# The orthonormality constraint on the U matrix

## 1. Premises and notation

I want the derivative of a closed-shell density matrix with respect to a real parameter $x$ on which the basis functions themselves may depend. My aim is to separate the part of this derivative that orthonormality fixes from the part that has to come from the orbital equations. Sections 2 to 4 rest on three premises.

**P1 (basis).** There are $N$ real, linearly independent basis functions $\chi_\mu(\mathbf r;x)$, continuously differentiable in $x$ as square-integrable functions on an open interval. Their overlap matrix $S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle$ is therefore symmetric, positive definite and continuously differentiable.

**P2 (orbitals).** There are $N$ real orbitals $\phi_p=\sum_\mu\chi_\mu C_{\mu p}$. The square matrix $C$ is continuously differentiable, and the orbitals are orthonormal at every $x$ in the interval:

$$C^TSC=1. \tag{1}$$

**P3 (occupation).** The first $n$ orbitals are doubly occupied and the others are empty, with $n$ independent of $x$. I split the columns as $C=(C_o\;\,C_v)$ and define the density matrix per spin,

$$P=C_oC_o^T. \tag{2}$$

The density matrix for both spins is $2P$.

Greek indices label basis functions. The indices $i,j,k$ label occupied orbitals, $a,b$ virtual orbitals and $p,q$ any orbitals, and $c_p$ is column $p$ of $C$. The subscripts $o$ and $v$ mark blocks. A prime is the total derivative with respect to $x$.

I need the overlap derivative in two bases and give it two symbols. The matrix $S'$ has basis-function indices, and its transform to the orbitals is

$$S^x=C^TS'C. \tag{3}$$

Both are symmetric. In (3) I differentiate first and transform afterwards; the opposite order would give $(C^TSC)'=0$.

## 2. Definition of the U matrix

Taking determinants in (1) gives $(\det C)^2\det S=1$, so $C$ is invertible. Equation (1) then identifies the inverse:

$$C^{-1}=C^TS. \tag{4}$$

The columns of an invertible $N\times N$ matrix form a basis for all columns of length $N$. Each column of $C'$ thus has a unique expansion in the columns of $C$, and I collect the expansion coefficients in a matrix $U^x$:

$$C'=CU^x,\qquad U^x=C^TSC'. \tag{5}$$

The second form follows from the first by (4). Writing the derivative this way places no restriction on it beyond P2. In components, $c_q'=\sum_pc_pU^x_{pq}$, so the second index names the orbital that changes and the first names the orbital that is mixed into it.

## 3. The constraint

Equation (1) holds throughout an interval, so I may differentiate it. The right side is constant, and the product rule gives

$$C'^TSC+C^TS'C+C^TSC'=0.$$

I insert $C'=CU^x$ and its transpose $C'^T=(U^x)^TC^T$:

$$(U^x)^T(C^TSC)+C^TS'C+(C^TSC)\,U^x=0.$$

Both brackets containing $S$ equal the unit matrix by (1), and the middle term is $S^x$ by (3). Hence $U^x+(U^x)^T+S^x=0$, or in components

$$\boxed{U^x_{pq}+U^x_{qp}+S^x_{pq}=0.} \tag{6}$$

Setting $q=p$ makes the first two terms equal, which fixes the diagonal:

$$\boxed{U^x_{pp}=-\tfrac12S^x_{pp}.} \tag{7}$$

Taking one occupied and one virtual index expresses one off-diagonal block through the other:

$$U^x_{ia}=-U^x_{ai}-S^x_{ai}. \tag{8}$$

To see how much (6) determines, I split $U^x$ into its symmetric and antisymmetric parts. The symmetric part is half of $U^x+(U^x)^T$, so

$$U^x=-\tfrac12S^x+K,\qquad K^T=-K. \tag{9}$$

Equation (6) is symmetric in $p$ and $q$ and contains $N(N+1)/2$ independent conditions. The remaining $N(N-1)/2$ numbers are the independent elements of $K$. If the overlap matrix does not depend on $x$, then $S^x=0$ and $U^x$ is antisymmetric, with zero diagonal.

### Orthonormality puts no condition on K

I prove this by constructing orthonormal orbitals for any prescribed $K$. I fix a point $x_0$ with coefficients $C_0$, put $t=x-x_0$, and define

$$M(t)=C_0^TS(x_0+t)\,C_0,\qquad \tilde C(t)=C_0\,M(t)^{-1/2}e^{tK}.$$

The matrix $M$ is symmetric and positive definite, so its symmetric positive definite inverse square root exists and is differentiable. Since $K$ is antisymmetric, the transpose of $e^{tK}$ is $e^{-tK}$, and

$$\tilde C^TS\tilde C=e^{-tK}M^{-1/2}MM^{-1/2}e^{tK}=1.$$

The new orbitals therefore satisfy P2. At $t=0$ I have $M=1$ and $M'=S^x$. With $Y=M^{-1/2}$, differentiating $YMY=1$ at that point gives $2Y'+S^x=0$. It follows that

$$\tilde C'(0)=C_0\left(-\tfrac12S^x+K\right).$$

Every antisymmetric $K$ occurs for some orthonormal family, so (6) is the complete first-order content of orthonormality.

## 4. The density derivative

The occupied columns of (5) read

$$C_o'=C_oU^x_{oo}+C_vU^x_{vo}.$$

Differentiating (2) gives $P'=C_o'C_o^T+C_oC_o'^T$. I substitute for $C_o'$ and collect the two terms that have occupied orbitals on both sides:

$$P'=C_o\left[U^x_{oo}+(U^x_{oo})^T\right]C_o^T+C_vU^x_{vo}C_o^T+C_o(U^x_{vo})^TC_v^T. \tag{10}$$

The square bracket is the combination that (6) fixes. It equals $-S^x_{oo}=-C_o^TS'C_o$, so the first term of (10) becomes

$$-C_oC_o^T\,S'\,C_oC_o^T=-PS'P.$$

The density derivative is therefore

$$\boxed{P'=-PS'P+P'_r,\qquad P'_r=\sum_{ai}U^x_{ai}\left(c_ac_i^T+c_ic_a^T\right).} \tag{11}$$

I call $-PS'P$ the overlap term and $P'_r$ the response term. The matrix between the two factors $P$ is $S'$, with basis-function indices; in terms of $S^x$ the overlap term is $-\sum_{ij}c_iS^x_{ij}c_j^T$. It is computed from the undifferentiated density and the overlap derivative, with no equation to solve. For the two-spin density $P_t=2P$, the overlap term is $-2PS'P=-\tfrac12P_tS'P_t$.

To display the blocks, I write $P'=CDC^T$. By (4), $D=C^TSP'SC$, and (11) gives

$$D=\begin{pmatrix}-S^x_{oo}&(U^x_{vo})^T\\ U^x_{vo}&0\end{pmatrix}. \tag{12}$$

Thus the only unknowns in $P'$ are the $n(N-n)$ elements $U^x_{ai}$. Each is a separate element of $D$, so different choices of them give different density derivatives. The elements $U^x_{ia}$ describe changes of the virtual orbitals; they do not enter (10), and they follow from (8) once the $U^x_{ai}$ are known.

### Why the rest of K drops out

I replace $C_o$ by $C_oQ_o(x)$ and $C_v$ by $C_vQ_v(x)$, where the two matrices $Q$ are orthogonal and equal the unit matrix at $x_0$. This preserves (1), and it leaves $P$ unchanged because $Q_oQ_o^T=1$. At $x_0$ the new derivative of the occupied columns is

$$(C_oQ_o)'=C_o\left(U^x_{oo}+Q_o'\right)+C_vU^x_{vo}.$$

The block $U^x_{vo}$ is unchanged, while $U^x_{oo}$ is shifted by the antisymmetric matrix $Q_o'$. The choice $Q_o=e^{-tK_{oo}}$ removes $K_{oo}$, and $Q_v=e^{-tK_{vv}}$ removes $K_{vv}$ in the same way. For any quantity that depends on the orbitals through $P$, I may therefore take

$$U^x_{ij}=-\tfrac12S^x_{ij},\qquad U^x_{ab}=-\tfrac12S^x_{ab}.$$

On the diagonal these relations are required by (7). Off the diagonal they are a choice of orbitals within the occupied and virtual spaces.

### Electron number and idempotency

Equations (1) and (2) imply $\operatorname{tr}(PS)=n$ and $PSP=P$. I check that (11) preserves both. By the cyclic property of the trace and (1),

$$\operatorname{tr}(P'S)=\operatorname{tr}D=-\sum_iS^x_{ii}=-\operatorname{tr}(PS').$$

The derivative of $\operatorname{tr}(PS)$, which is $\operatorname{tr}(P'S)+\operatorname{tr}(PS')$, vanishes as required. The overlap term supplies the whole cancellation, because the response term has no diagonal elements in (12).

The derivative of the idempotency relation is $P'SP+PS'P+PSP'=P'$. I write $P=C\Pi C^T$, where $\Pi$ is diagonal with ones for occupied orbitals and zeros for virtual ones. Removing the outer factors $C$ and $C^T$ leaves

$$D\Pi+\Pi S^x\Pi+\Pi D=D.$$

The occupied block says $2D_{oo}+S^x_{oo}=D_{oo}$, and the virtual block says $D_{vv}=0$. The mixed blocks are satisfied for any $D_{vo}$. This reproduces the fixed blocks of (12) and leaves the same block free.

## 5. The equation for the remaining block

To determine $U^x_{ai}$ I add a premise about the orbitals.

**P4 (orbital equations).** There is a real symmetric matrix $F(x,P)$, continuously differentiable in both arguments, with $C_v^TFC_o=0$ throughout the interval. It may be a Fock matrix, a Kohn–Sham matrix, or a Hückel matrix independent of $P$. At the point of evaluation I diagonalise its occupied and virtual blocks by constant rotations, so that $C^TFC=\varepsilon$ is diagonal there. I require $\varepsilon_a\ne\varepsilon_i$ for every virtual–occupied pair.

With $F^x=C^TF'C$, the product rule and (5) give at that point

$$(C^TFC)'=(U^x)^T\varepsilon+F^x+\varepsilon U^x.$$

The $ai$ element of the left side vanishes by P4, so

$$\varepsilon_iU^x_{ia}+F^x_{ai}+\varepsilon_aU^x_{ai}=0.$$

This contains both off-diagonal blocks of $U^x$. Eliminating $U^x_{ia}$ with (8) leaves

$$(\varepsilon_a-\varepsilon_i)\,U^x_{ai}=\varepsilon_iS^x_{ai}-F^x_{ai}. \tag{13}$$

No difference of two occupied energies, or of two virtual energies, appears. Degeneracy within either set is therefore allowed.

The total derivative $F'$ includes the change of the density. By the chain rule, $F'=\partial_xF+G[P']$, where $\partial_xF$ is taken at fixed $P$ and the linear map $G$ is the derivative of $F$ with respect to $P$. I put $F^{(x)}=C^T(\partial_xF)C$, insert (11), and move the unknowns to the left:

$$(\varepsilon_a-\varepsilon_i)U^x_{ai}+c_a^TG[P'_r]\,c_i=\varepsilon_iS^x_{ai}-F^{(x)}_{ai}+c_a^TG[PS'P]\,c_i. \tag{14}$$

These are the coupled-perturbed equations: $n(N-n)$ linear equations for as many unknowns, with a unique solution when their coefficient matrix is nonsingular. The overlap term of the density appears on the right as a known source.

For closed-shell Hartree–Fock theory I can write $G$ out. Let $h$ be the one-electron matrix, and let $(\mu\nu|\lambda\sigma)$ be the Coulomb integral between the products $\chi_\mu\chi_\nu$ and $\chi_\lambda\chi_\sigma$. Then $F=h+G[P]$, with

$$G[P]_{\mu\nu}=\sum_{\lambda\sigma}P_{\lambda\sigma}\left[2(\mu\nu|\lambda\sigma)-(\mu\lambda|\nu\sigma)\right].$$

Transforming the integrals to the orbitals gives

$$c_a^TG[P']\,c_i=\sum_{pq}D_{pq}\left[2(ai|pq)-(ap|iq)\right].$$

By (12), each $U^x_{bj}$ occurs twice in this sum, as $D_{bj}$ and as $D_{jb}$, while $D_{jk}=-S^x_{jk}$. For real orbitals $(ai|bj)=(ai|jb)$, so (14) becomes

$$\begin{aligned}&(\varepsilon_a-\varepsilon_i)U^x_{ai}+\sum_{bj}\left[4(ai|bj)-(ab|ij)-(aj|ib)\right]U^x_{bj}\\&\quad=\varepsilon_iS^x_{ai}-F^{(x)}_{ai}+\sum_{jk}S^x_{jk}\left[2(ai|jk)-(aj|ik)\right].\end{aligned} \tag{15}$$

For a Hückel matrix $F=H$ the map $G$ is zero, and (13) gives each $U^x_{ai}$ separately.

## 6. Consequence for the energy gradient

**P5 (energy).** There is a differentiable energy $E(x,P)$ whose change at fixed $x$ is $dE=2\operatorname{tr}(F\,dP)$ for symmetric $dP$. The Hückel energy $2\operatorname{tr}(PH)$ has this property directly. The Hartree–Fock electronic energy $\operatorname{tr}[P(h+F)]$ has it because the symmetry of the integrals gives $\operatorname{tr}(P\,G[dP])=\operatorname{tr}(dP\,G[P])$.

The chain rule gives $E'=\partial_xE+2\operatorname{tr}(FP')$. Since $C^TFC$ is diagonal, the trace picks out the diagonal of (12):

$$\operatorname{tr}(FP')=\operatorname{tr}(\varepsilon D)=-\sum_i\varepsilon_iS^x_{ii}.$$

Using $S^x_{ii}=c_i^TS'c_i$, I obtain

$$E'=\partial_xE-2\operatorname{tr}(WS'),\qquad W=\sum_i\varepsilon_ic_ic_i^T. \tag{16}$$

Under P1 to P5 the first derivative of the energy needs no $U^x_{ai}$. The change of the density contributes through the overlap term alone.

## 7. A π bond in Hückel theory with overlap

I model a dimer on a silicon surface by two atoms A and B, each with one normalised real π orbital, sharing two electrons. Thus $N=2$ and $n=1$; orbital 1 is occupied and orbital 2 is virtual. The parameter $x$ is the stretch of the bond from a reference length. I assume

$$S=\begin{pmatrix}1&s\\ s&1\end{pmatrix},\qquad H=\begin{pmatrix}\alpha-\delta&\beta\\ \beta&\alpha+\delta\end{pmatrix}. \tag{17}$$

The overlap $s$ and the resonance integral $\beta$ depend on $x$. The mean site energy $\alpha$ and the site asymmetry $\delta\ge0$ are constant. I abbreviate

$$w=\sqrt{1-s^2},\qquad \gamma=\beta-\alpha s,\qquad \Omega=\sqrt{\gamma^2+\delta^2w^2},$$

and work on an interval where $0<s<1$ and $\gamma<0$. I first solve the model at every $x$, so that I can differentiate its orbitals directly and compare with the general results.

### Orbitals

The columns $g=(1,1)^T/\sqrt{2(1+s)}$ and $u=(1,-1)^T/\sqrt{2(1-s)}$ are orthonormal with respect to $S$. With $X=(g\;\,u)$, multiplication gives

$$X^T(H-\alpha S)X=\begin{pmatrix}\gamma/(1+s)&-\delta/w\\ -\delta/w&-\gamma/(1-s)\end{pmatrix}.$$

I diagonalise this by a rotation:

$$C=XQ,\qquad Q=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}. \tag{18}$$

The rotated off-diagonal element is $-(\gamma/w^2)\sin2\theta-(\delta/w)\cos2\theta$. Setting it to zero, with the lower level first, gives

$$\cos2\theta=-\frac{\gamma}{\Omega},\qquad \sin2\theta=\frac{\delta w}{\Omega},\qquad \varepsilon_{1,2}=\alpha+\frac{-\gamma s\mp\Omega}{w^2}. \tag{19}$$

The gap $\varepsilon_2-\varepsilon_1=2\Omega/w^2$ is positive, as P4 requires.

### The U matrix by direct differentiation

The matrix $S'$ has zero diagonal and off-diagonal elements $s'$. Hence $X^TS'X$ is diagonal, with entries $s'/(1+s)$ and $-s'/(1-s)$. Rotating it with $Q$ gives

$$S^x=\frac{s'}{w^2}\begin{pmatrix}\cos2\theta-s&-\sin2\theta\\ -\sin2\theta&-\cos2\theta-s\end{pmatrix}. \tag{20}$$

Differentiating the normalisation factors gives $g'=-s'g/[2(1+s)]$ and $u'=s'u/[2(1-s)]$. Together these read $X'=-\tfrac12X(X^TS'X)$. I insert this in $C'=X'Q+XQ'$ and multiply from the left by $C^{-1}=Q^TX^{-1}$:

$$U^x=-\tfrac12S^x+Q^TQ'=-\tfrac12S^x+\theta'\begin{pmatrix}0&-1\\ 1&0\end{pmatrix}. \tag{21}$$

This has the form (9), with $K_{21}=\theta'$. To find $\theta'$ I differentiate $\tan2\theta=-\delta w/\gamma$, using $w'=-ss'/w$ and $\gamma'=\beta'-\alpha s'$:

$$\theta'=\frac{\delta\,(w^2\gamma'+ss'\gamma)}{2w\Omega^2}. \tag{22}$$

### The same element from the response equation

The matrix $H'$ has the form of $S'$ with $\beta'$ in place of $s'$, so (20) gives $F^x_{21}=-\beta'\sin2\theta/w^2$. Equation (13) and the gap from (19) then yield

$$U^x_{21}=\frac{\delta w\,(\beta'-\varepsilon_1s')}{2\Omega^2}. \tag{23}$$

By (19), $\beta'-\varepsilon_1s'=\gamma'+s'(\gamma s+\Omega)/w^2$. Substitution turns (23) into $\theta'+\delta s'/(2w\Omega)$, which is $\theta'-\tfrac12S^x_{21}$. The two routes agree.

### Density

From (18), the elements of $P=c_1c_1^T$ are

$$P_{AA},\,P_{BB}=\frac{1-s\cos2\theta\pm w\sin2\theta}{2w^2},\qquad P_{AB}=\frac{\cos2\theta-s}{2w^2}, \tag{24}$$

with the upper sign for A. Comparison with (20) shows that $S^x_{11}=2s'P_{AB}$. With one occupied orbital, $PS'P=S^x_{11}P$, and (11) becomes

$$P'=-S^x_{11}P+U^x_{21}\left(c_2c_1^T+c_1c_2^T\right). \tag{25}$$

For equivalent atoms, $\delta=0$, equation (23) gives $U^x_{21}=0$. Every element of $P$ is then $1/[2(1+s)]$, and its derivative $-s'/[2(1+s)^2]$ equals the corresponding element of $-PS'P$. In that case orthonormality fixes the whole density derivative.

## 8. Numerical illustration

I assume the distance laws $s=s_0e^{-x/\ell_s}$ and $\beta=\beta_0e^{-x/\ell_\beta}$. All parameter values in the table are assumed, so the results belong to the model dimer.

| Parameter | Assumed value |
|---|---|
| $s_0$ | 0.2 |
| $\ell_s$ | 0.8 Å |
| $\beta_0$ | −1.5 eV |
| $\ell_\beta$ | 0.6 Å |
| $\alpha$ | −5 eV |
| $\delta$ | 0.4 eV |

I evaluate everything at $x=0$. There $s'$ is −0.250 Å⁻¹, $\beta'$ is 2.50 eV/Å, and $\gamma$ is −0.500 eV, negative as required. Equation (19) gives a rotation angle of 0.332 rad and orbital energies of −5.558 eV and −4.234 eV. The occupied column $c_1$ is (0.8681, 0.3522), and the virtual column $c_2$ is (0.5367, -0.9579).

I obtain $U^x_{21}$ from (23) and the other three elements from the constraint, through (7) and (8). For comparison, the last column is $C^TSC'$ with $C'$ found by differentiating (18). All entries are in Å⁻¹.

| $pq$ | $S^x_{pq}$ | $U^x_{pq}$ | $(C^TSC')_{pq}$ |
|---|---|---|---|
| 11 | -0.1529 | 0.0764 | 0.0764 |
| 22 | 0.2570 | -0.1285 | -0.1285 |
| 21 | 0.1607 | 0.5392 | 0.5392 |
| 12 | 0.1607 | -0.6999 | -0.6999 |

The two off-diagonal elements of $U^x$ add to -0.1607 Å⁻¹, which is $-S^x_{21}$. Their antisymmetric part, $\theta'$ from (22), is 0.6196 Å⁻¹. The element $U^x_{11}=-s'P_{AB}$ is positive: the stretch lowers the overlap, and the coefficients of the occupied orbital are scaled up to keep its norm.

Next I split the density derivative according to (25). The last column comes from differentiating $c_1c_1^T$ directly. The elements of $P$ are pure numbers, and the other entries are in Å⁻¹.

| Element | $P$ | Overlap term | Response term | Sum | Direct $P'$ |
|---|---|---|---|---|---|
| AA | 0.7537 | 0.1152 | 0.5024 | 0.6177 | 0.6177 |
| AB | 0.3057 | 0.0467 | -0.3465 | -0.2998 | -0.2998 |
| BB | 0.1240 | 0.0190 | -0.3638 | -0.3449 | -0.3449 |

The overlap term raises all three elements in proportion to their values. The response term raises $P_{AA}$ and lowers $P_{BB}$, shifting weight towards the atom of lower site energy.

The plot below shows the two terms of (25) for the element AA, and their sum, as I vary the site asymmetry $\delta$ at $x=0$ with the other parameters unchanged. At $\delta=0$ the response term vanishes, and the overlap term, fixed by orthonormality, is the whole derivative. The response term soon overtakes it, peaks near the value $\delta=$ 0.4 eV used in the tables, and then falls as the occupied orbital becomes concentrated on atom A.

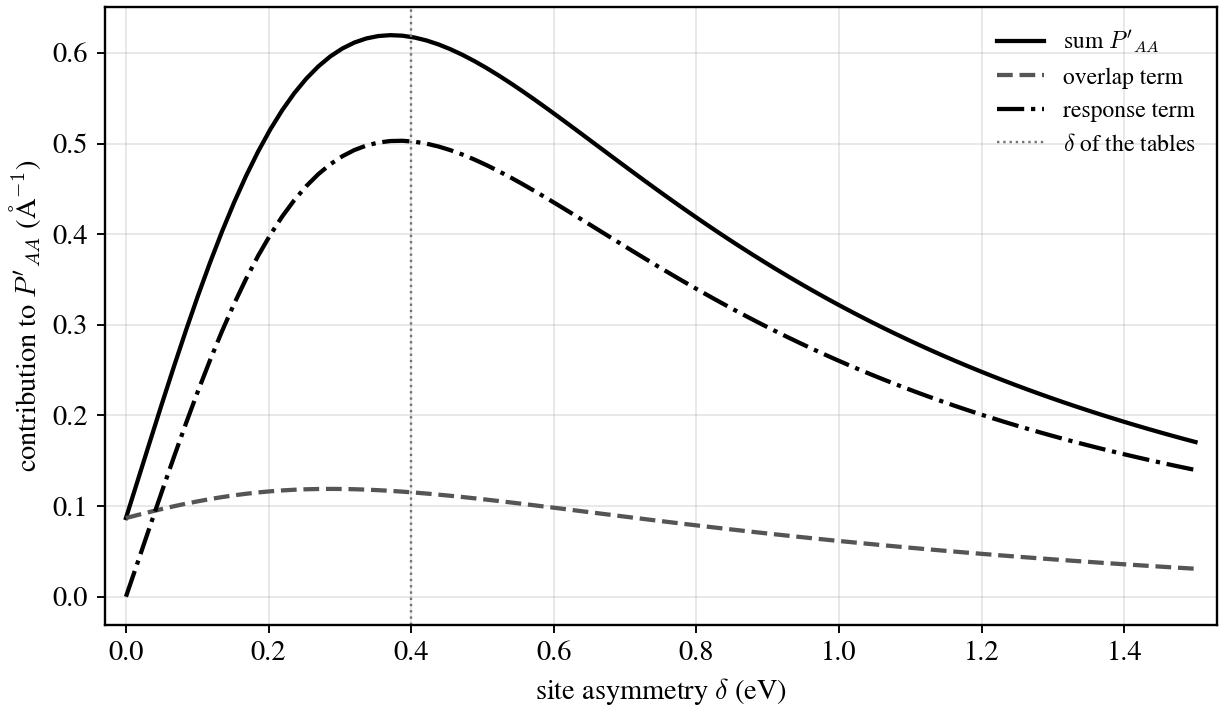

In the derivative of the electron number $2\operatorname{tr}(PS)$, the changing overlap contributes $2\operatorname{tr}(PS')=4s'P_{AB}$, which is −0.306 Å⁻¹. The overlap term of $P'$ contributes 0.306 Å⁻¹ and the response term contributes zero, so the dimer keeps its two π electrons.

Finally, (16) gives the gradient of the π energy $E=2\varepsilon_1$ as

$$E'=4P_{AB}\,\beta'-4\varepsilon_1P_{AB}\,s'.$$

The first term, from the change of the resonance integral, is 3.06 eV/Å. The second, fixed by the orthonormality constraint, is −1.70 eV/Å. Their sum is 1.36 eV/Å, equal to the slope of $2\varepsilon_1$ with respect to the stretch.